# Lifetime gain from incomplete deuteration

**Question.** A model oxide–silicon interface receives a deuterium anneal before metallisation. Afterwards a fraction $x$ = 0.9 of its passivated bonds are Si–D and the rest are Si–H. Under the chosen hot-carrier stress, a Si–H bond breaks $g = k_\mathrm{H}/k_\mathrm{D}$ = 30 times as fast as a Si–D bond. The lifetime gain is measured against an interface with the same number of bonds, all of them Si–H. What happens to the gain if one of the following is changed while everything else stays as it was?

- **A.** The rate ratio $g$ rises to 60, with $k_\mathrm{H}$ fixed.
- **B.** The deuterium fraction $x$ rises to 0.95.
- **C.** A later process step replaces deuterium by hydrogen in a fraction $y$ = 0.1 of the Si–D bonds.
- **D.** A harsher stress doubles both $k_\mathrm{H}$ and $k_\mathrm{D}$.
- **E.** The failure criterion is moved from very small damage to a broken fraction $f$ = 0.2.

Predict the sign and a bound on the size first, then calculate.

## The result to reason with

Premises: all bonds are intact at the start, they break independently with constant rates, and broken bonds are not repassivated. Damage $f$ is the broken fraction of all bonds, and lifetime is the time at which $f$ reaches a fixed criterion. With the scaled time $\tau = k_\mathrm{H}t$, the mixed interface obeys

$$f = 1-(1-x)e^{-\tau}-x\,e^{-\tau/g}.$$

The all-hydrogen reference obeys $f = 1-e^{-\tau}$, so its scaled lifetime is $-\ln(1-f)$. The gain at criterion $f$ is therefore

$$G_f=\frac{\tau(f)}{-\ln(1-f)},$$

where $\tau(f)$ solves the first equation.

For $f\to0$ both lifetimes tend to zero, and the exponentials can be expanded to first order. The mixed interface then gives $f = A\tau$ and the reference gives $f=\tau$, with

$$A = (1-x)+\frac{x}{g},\qquad G=\lim_{f\to0}G_f=\frac1A=\frac{1}{1-x+x/g}.$$

$A$ is the initial breaking rate of the mixed interface relative to the reference. Its first term comes from Si–H bonds and its second from Si–D bonds. The second term is positive for $x>0$ and finite $g$, so for $0<x<1$

$$G<\frac1{1-x}.$$

This ceiling belongs to the limit of small damage, as change E will show.

In the starting case the hydrogen term is 0.100 and the deuterium term is 0.0300. The gain is $G$ = 7.69, under a ceiling of 10. Although Si–H bonds are the minority, they supply a share 0.769 of the initial breaking rate.

## Prediction by reasoning

**A: larger rate ratio. The gain rises, but modestly.** A larger $g$ shrinks the deuterium term and leaves the hydrogen term alone. Even if the deuterium term vanished, the gain would stop at the ceiling. The gain can therefore grow by less than a factor 1.30, whatever the new value of $g$.

**B: more deuterium. The gain rises strongly.** The hydrogen term halves, while the deuterium term grows slightly because there are more Si–D bonds. Holding the deuterium term at its old value makes $A$ too small and the predicted gain too large. This gives an upper bound on the improvement: a factor 1.62. The ceiling itself doubles, because $1-x$ halves.

**C: deuterium lost after the anneal. The gain falls.** The deuterium fraction becomes $x(1-y)$, and the Si–H fraction grows from 0.100 to 0.190. The deuterium term shrinks. Holding it at its old value makes $A$ too large, so the gain keeps at least a factor 0.591 of its starting value.

**D: both rates doubled. The gain does not change.** At fixed $g$, damage depends on time through $k_\mathrm{H}t$. Doubling both rates halves the lifetime of the mixed interface and that of the reference. Their ratio stays the same.

**E: larger permitted damage. The gain rises.** The exponential function is convex, so for $0<x<1$, $g>1$ and $\tau>0$

$$1-f=(1-x)e^{-\tau}+x\,e^{-\tau/g}>e^{-A\tau}.$$

Taking logarithms gives $-\ln(1-f)<A\tau$, and hence $G_f>1/A=G$. The physical reason is that the fast-breaking Si–H bonds are used up first, which leaves a population richer in Si–D.

The size follows from counting bonds. The Si–H bonds can supply a broken fraction of at most $1-x$, which is less than the new criterion. Si–D bonds must supply the rest:

$$x\left(1-e^{-\tau/g}\right)>f-(1-x)\quad\Rightarrow\quad \tau>g\ln\frac{x}{1-f}.$$

Dividing by the reference lifetime gives a gain above 15.8. That already exceeds the small-damage ceiling of 10.

## Calculation

For A, B and C, insert the changed values into $G=1/A$:

- **A:** $A$ = 0.100 + 0.0150 = 0.115, so $G$ = 8.70.
- **B:** $A$ = 0.0500 + 0.0317 = 0.0817, so $G$ = 12.2.
- **C:** $A$ = 0.190 + 0.0270 = 0.217, so $G$ = 4.61.

For D, neither $x$ nor $g$ has changed, so $G$ remains 7.69.

For E, the small-damage formula no longer applies, and the full equation must be solved:

$$(1-x)e^{-\tau}+x\,e^{-\tau/g}=1-f.$$

The left side falls steadily with $\tau$, so there is one root. It is $\tau$ = 3.63. The reference needs $-\ln(1-f)$ = 0.223, and the gain is their ratio, $G_f$ = 16.3.

| Change | Predicted factor on the gain | Calculated gain | Calculated factor |
|---|---|---:|---:|
| None | – | 7.69 | 1 |
| A: $g$ raised to 60 | above 1, below 1.30 | 8.70 | 1.13 |
| B: $x$ raised to 0.95 | above 1, below 1.62 | 12.2 | 1.59 |
| C: fraction 0.1 of Si–D lost | below 1, above 0.591 | 4.61 | 0.599 |
| D: both rates doubled | 1 | 7.69 | 1 |
| E: criterion raised to 0.2 | above 2.06 | 16.3 | 2.12 |

## What the comparison shows

At small damage, change B gives a gain of 12.2. No increase of $g$ at the original deuterium fraction can match it, because that route stays below 10. At small damage and from this starting case, halving the remaining Si–H population is worth more than any increase of $g$.

Change E does not contradict the ceiling. Once the criterion $f$ exceeds $1-x$, failure requires Si–D bonds to break, and the lower bound on the lifetime grows in proportion to $g$. A quoted gain therefore needs three entries: the deuterium fraction, the rate ratio and the damage criterion.

How much does a larger rate ratio help once more damage is permitted? The plot shows the gain $G_f$ against the criterion $f$ for $g$ = 30 and $g$ = 60, with the deuterium fraction held at $x$ = 0.9. The curves lie close together at small damage, cross the small-damage ceiling before $f$ reaches $1-x$, and separate widely beyond it, where Si–D bonds must break.

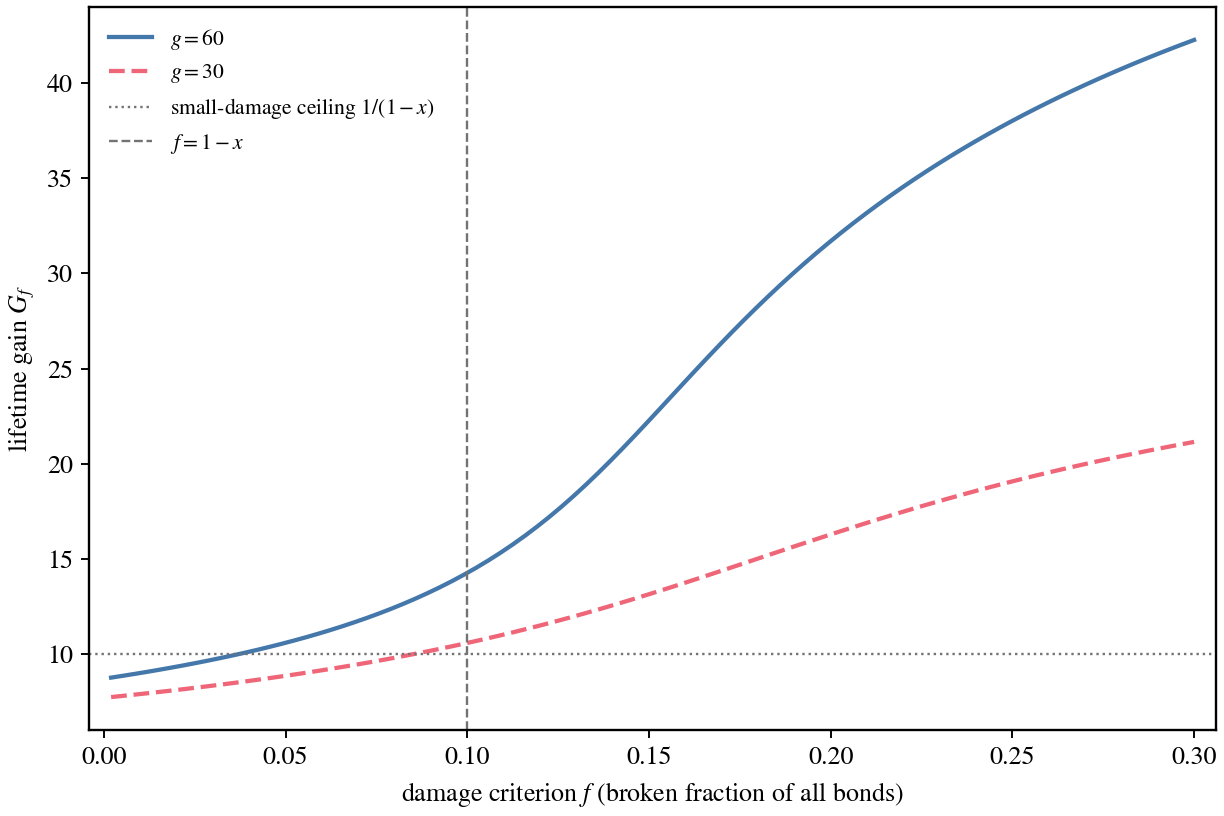

